Interlayer field during programming and the compulsory compensating charge

A polarised ferroelectric film in series with a dielectric film ends in a sheet of bound charge at their common interface. The field that this sheet sends into the dielectric follows from Gauss's law and the voltage across the stack. Once the dielectric field is limited and the ferroelectric field at the end of the programming pulse is prescribed, the same two equations give a lower bound on the compensating charge that must then be present at the interface. The bound compels charge when it is positive.

1. Stack, symbols and premises

The stack consists of a top electrode, a ferroelectric of thickness t_F, a dielectric interlayer of thickness t_i, and a bottom electrode. The coordinate x runs from the top electrode towards the bottom electrode. Fields, polarisation and current densities are components along x and count as positive when they point downwards. All charges are per unit area.

The derivation rests on these premises.

(a) The layers are plane and uniform along their surfaces, so that all vectors point along x and depend on x alone. No current flows along the interface.

(b) Neither layer holds space charge in its interior. Charge that is not part of the dielectric response sits at the interface between the layers, with density σ. It may be mobile or trapped.

(c) In the ferroelectric the displacement is D_F = ε₀ε_F E_F + P. Here P is the uniform switchable polarisation and ε_F a constant that describes the linear response. The zero of P lies midway between the two polarisation states, so that switching turns P into −P. Any fixed interface charge that remains under this convention is counted in σ.

(d) In the interlayer D_i = ε₀ε_i E_i, with constant ε_i.

(e) V is the electrostatic potential of the top electrode minus that of the bottom electrode, taken across the two layers. It equals the applied voltage after correction for contact potentials. The interface carries no dipole layer, so the potential is continuous there.

(f) The fields are quasi-static, so that E is minus the gradient of a potential.

(g) The interlayer field must satisfy |E_i| ≤ E_max, where E_max > 0 is a prescribed limit.

(h) The state to be programmed has P > 0. At the end of the pulse the ferroelectric field must be at least E_p > 0, in the direction of P.

2. The two field equations

Under premise (b) Gauss's law gives dD/dx = 0 inside each layer. D_F and D_i are therefore constant in their layers, and so are E_F and E_i, because P, ε_F and ε_i are uniform.

Now apply Gauss's law to a flat box of unit area that encloses the interface. The flux of D out of its lower face is D_i, and the flux out of its upper face is −D_F. Their sum equals the enclosed charge:

D_i − D_F = σ.

With the constitutive relations (c) and (d) this becomes

ε₀ε_i E_i = P + ε₀ε_F E_F + σ.  (1)

The potential falls by E_F t_F across the ferroelectric and by E_i t_i across the interlayer. Hence

V = E_F t_F + E_i t_i.  (2)

For given P, σ and V these are two linear equations for the two fields.

3. Fields for a given interface charge

Equation (2) gives

E_F = (V − E_i t_i)/t_F.  (3)

Inserting this into (1) yields

ε₀ε_i E_i = P + σ + ε₀ε_F V/t_F − ε₀ε_F E_i t_i/t_F.

Moving the last term to the left collects the factors of E_i:

ε₀(ε_i + ε_F t_i/t_F) E_i = P + σ + ε₀ε_F V/t_F.

The bracket is positive, so division is allowed:

E_i = (P + σ + ε₀ε_F V/t_F) / [ε₀(ε_i + ε_F t_i/t_F)].  (4)

To find E_F, insert (4) into (3) and bring both terms to a common denominator. The two terms that contain ε_F V cancel in the numerator, which leaves

E_F = [ε₀ε_i V − (P + σ) t_i] / [ε₀(ε_i t_F + ε_F t_i)].  (5)

Polarisation and interface charge enter both results through their sum P + σ. A negative σ therefore compensates a positive P. It lowers the interlayer field and raises the ferroelectric field at the same voltage.

4. The stack without trapping

Setting σ = 0 in (4) gives the interlayer field of the uncompensated stack:

E_i⁰ = (P + ε₀ε_F V/t_F) / [ε₀(ε_i + ε_F t_i/t_F)].  (6)

The corresponding ferroelectric field follows from (5):

E_F⁰ = (ε₀ε_i V − P t_i) / [ε₀(ε_i t_F + ε_F t_i)].

It points along P if V > P t_i/(ε₀ε_i). Below that voltage the ferroelectric field opposes the polarisation that the pulse is meant to establish, even though V itself is positive.

Suppose that the voltage is raised until E_F = E_p with σ still zero. Equation (1) then demands

E_i = (P + ε₀ε_F E_p)/(ε₀ε_i),  (7)

and (2) gives the voltage

V₀ = E_p t_F + t_i (P + ε₀ε_F E_p)/(ε₀ε_i).  (8)

The field (7) contains neither thickness. Thinning the interlayer lowers the voltage (8), but it leaves the interlayer field at a given ferroelectric field unchanged.

5. The least compensating charge at a given ferroelectric field

Solve (1) for the interface charge:

−σ = P + ε₀ε_F E_F − ε₀ε_i E_i.  (9)

The limit (g) means −E_max ≤ E_i ≤ E_max. Since ε₀ε_i is positive, inserting the two ends into (9) gives

P + ε₀ε_F E_F − ε₀ε_i E_max ≤ −σ ≤ P + ε₀ε_F E_F + ε₀ε_i E_max.  (10)

The left part is the required bound. Define

Q(E_F) = P + ε₀ε_F E_F − ε₀ε_i E_max.  (11)

If Q(E_F) > 0, then σ must be negative and its magnitude must satisfy |σ| ≥ Q(E_F). If Q(E_F) ≤ 0, the left part of (10) is already met by σ = 0, and this limit compels no charge.

The right part of (10) states how much compensation is too much. Beyond it the interlayer field has reversed and exceeds E_max in the other direction. The allowed window of σ has the width 2ε₀ε_i E_max.

The field E_F in (11) is the actual field in the presence of σ. Premise (h) sets E_F ≥ E_p, and Q(E_F) grows with E_F. Therefore every successful programming pulse with Q(E_p) > 0 ends with

|σ| ≥ Q_p, where Q_p = P + ε₀ε_F E_p − ε₀ε_i E_max.  (12)

This bound can be attained. Choose σ = −Q_p and

V₁ = E_p t_F + E_max t_i.  (13)

The pair E_F = E_p, E_i = E_max then satisfies both (1) and (2), and the solution of these equations is unique. No larger lower bound follows from the premises.

Setting Q_p = 0 gives the interlayer constant at which the compulsion ends:

ε_i* = (P + ε₀ε_F E_p)/(ε₀E_max).  (14)

6. The same bound at a given voltage

When V is prescribed, E_F changes with σ. The explicit condition then comes from (4). The requirement E_i ≤ E_max reads

P + σ + ε₀ε_F V/t_F ≤ ε₀(ε_i + ε_F t_i/t_F) E_max,

or

−σ ≥ Q_V, where Q_V = P + ε₀ε_F V/t_F − ε₀(ε_i + ε_F t_i/t_F) E_max.  (15)

At E_i = E_max equation (3) gives E_F = (V − E_max t_i)/t_F. Inserting this field into (11) reproduces Q_V. The two forms thus describe the same boundary, expressed through different controlled quantities.

Equation (6) allows Q_V to be written in terms of the uncompensated field:

Q_V = ε₀(ε_i + ε_F t_i/t_F)(E_i⁰ − E_max).  (16)

It is tempting to insert the uncompensated field E_F⁰ into (11). By (1) with σ = 0 this would give

Q′ = P + ε₀ε_F E_F⁰ − ε₀ε_i E_max = ε₀ε_i(E_i⁰ − E_max).

For E_i⁰ > E_max this is too small. The ratio of the correct charge to it is

Q_V/Q′ = 1 + ε_F t_i/(ε_i t_F).  (17)

The reason lies in (5): compensation raises E_F at fixed V, and the larger ferroelectric displacement needs further interface charge to balance it.

7. Why a fixed charge cannot serve both states

Consider the opposite state, with polarisation −P and E_F ≤ −E_p at the end of its pulse. Equation (1) now reads

σ = ε₀ε_i E_i + P − ε₀ε_F E_F.

The last term contributes at least ε₀ε_F E_p, and the first is at least −ε₀ε_i E_max. Hence σ ≥ Q_p.

The first state requires σ ≤ −Q_p and the second σ ≥ Q_p. For Q_p > 0 no constant σ meets both conditions. From the end of one pulse to the end of the opposite one, the interface charge must change by at least 2Q_p in magnitude.

This change is supplied by conduction. Let j_F and j_i be the conduction current densities in the two layers. Charge enters the interface from above at the rate j_F and leaves it downwards at the rate j_i, so

dσ/dt = j_F − j_i.  (18)

Integrating from the end of the negative pulse to the end of the positive one gives

∫(j_i − j_F) dt ≥ 2Q_p.  (19)

If the ferroelectric does not conduct, the whole amount crosses the interlayer. For electron conduction, electrons then move from the bottom electrode up to the interface, against the direction of positive current.

If in addition no charge crosses the interlayer between the pulses, the conduction current density averaged over a pulse of duration τ obeys

⟨j_i⟩ ≥ 2Q_p/τ.  (20)

The same balance fixes how the interlayer passes on the switching charge. Differentiating D_i − D_F = σ and using (18) gives

j_i + dD_i/dt = j_F + dD_F/dt.

The total current density is therefore equal in both layers. Let the ferroelectric field end at −E_p and then at +E_p, with j_F = 0. The charge passed through the circuit is the change of D_F, namely 2(P + ε₀ε_F E_p). The displacement in the interlayer can change by at most 2ε₀ε_i E_max. The fraction carried by conduction through the interlayer is therefore at least

s = Q_p/(P + ε₀ε_F E_p) = 1 − ε₀ε_i E_max/(P + ε₀ε_F E_p).  (21)

8. After the pulse

Let V return to zero while P and σ keep their values. Equations (4) and (3) become

E_i = (P + σ)/[ε₀(ε_i + ε_F t_i/t_F)],  E_F = −E_i t_i/t_F.  (22)

For P + σ > 0 the ferroelectric field opposes P. The charge that protects the interlayer during the pulse thus also reduces the depolarising field afterwards. With the least charge σ = −Q_p, the uncompensated remainder is

P + σ = ε₀ε_i E_max − ε₀ε_F E_p.

The polarisation has dropped out of this remainder.

9. Numerical illustration: AlScN on Al₂O₃

Take an AlScN film with P = 100 µC/cm² along the film normal and t_F = 20 nm. The interlayer has t_i = 2 nm and is modelled as corundum with its c axis along the normal. Its static dielectric constant parallel to c is ε_i = 11.614 (compiled value, Stokey 2021, temperature not stated), and the model applies this bulk value to the film.

The remaining parameters are assumed: ε_F = 16, a programming field E_p = 5.0 MV/cm and a limit E_max = 10 MV/cm. The results below are those of this model stack.

The displacement required in the ferroelectric is

P + ε₀ε_F E_p = 107 µC/cm².

The largest displacement that the interlayer may carry is

ε₀ε_i E_max = 10.3 µC/cm².

Equation (12) gives their difference as the least compensating charge:

Q_p = 96.8 µC/cm².

Division by the elementary charge gives 6.04 × 10¹⁴ elementary charges per cm². The sign is negative for P > 0. To express this density on the atomic scale, use the corundum lattice constant a = 4.7589 Å (compiled value, Lallet 2009, room temperature presumed). The hexagonal surface cell normal to c has the area (√3/2)a², and the interface must hold 1.18 elementary charges per cell, which is more than one.

The voltage at which this least charge suffices is, by (13), V₁ = 12 V. At the same voltage without trapping, (6) would give

E_i⁰ = 92.7 MV/cm,

which is 9.27 times the limit. The ferroelectric field would be −3.27 MV/cm. Its negative sign shows that it would oppose the polarisation to be written. Reaching E_p without trapping would take V₀ = 30.8 V and an interlayer field of 104 MV/cm.

The compensating charge −σ is varied in the plot, which shows both fields from (4) and (5) with the voltage held at V₁ = 12 V and the polarisation and layers of this stack unchanged. As the charge grows, the interlayer field falls steeply while the ferroelectric field changes sign and rises slowly. At −σ = Q_p the first has come down to E_max and the second has just reached E_p.

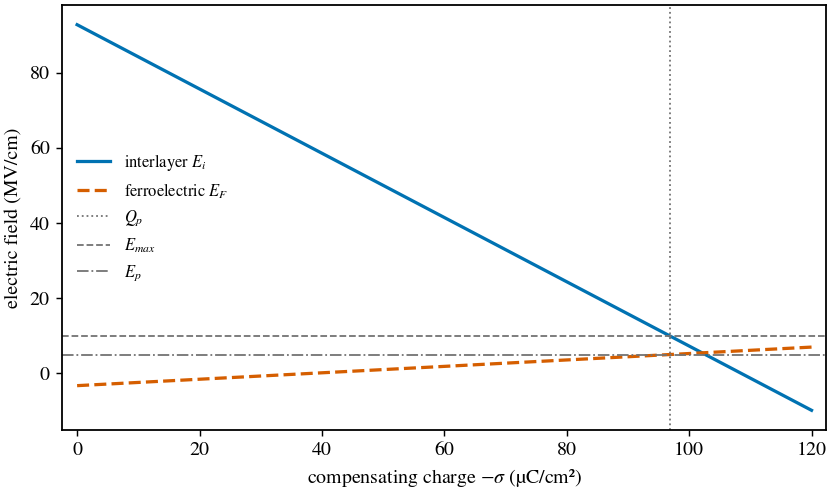

Inserting the uncompensated ferroelectric field into (11) would suggest a charge of 85.1 µC/cm². The correct value is larger by the factor 1.14, in agreement with (17). According to (14), avoiding compulsory charge at the assumed fields would require an interlayer constant of at least 121.

For alternating pulses the interface charge must change by at least 194 µC/cm². With a non-conducting ferroelectric, at least 90.4 percent of the switching charge passes through the interlayer by conduction. If this occurs within pulses of an assumed duration of 1.0 µs, the mean conduction current density is at least 194 A/cm².

After the pulse, with V = 0 and the least charge retained, the interlayer field is 2.73 MV/cm and the ferroelectric field −0.273 MV/cm. With the same P and no interface charge, the ferroelectric field would be −8.55 MV/cm, which opposes P with a magnitude above E_p. In this model, compensation by 96.8 µC/cm² is thus the least price of programming the stated polarisation within the interlayer's field limit.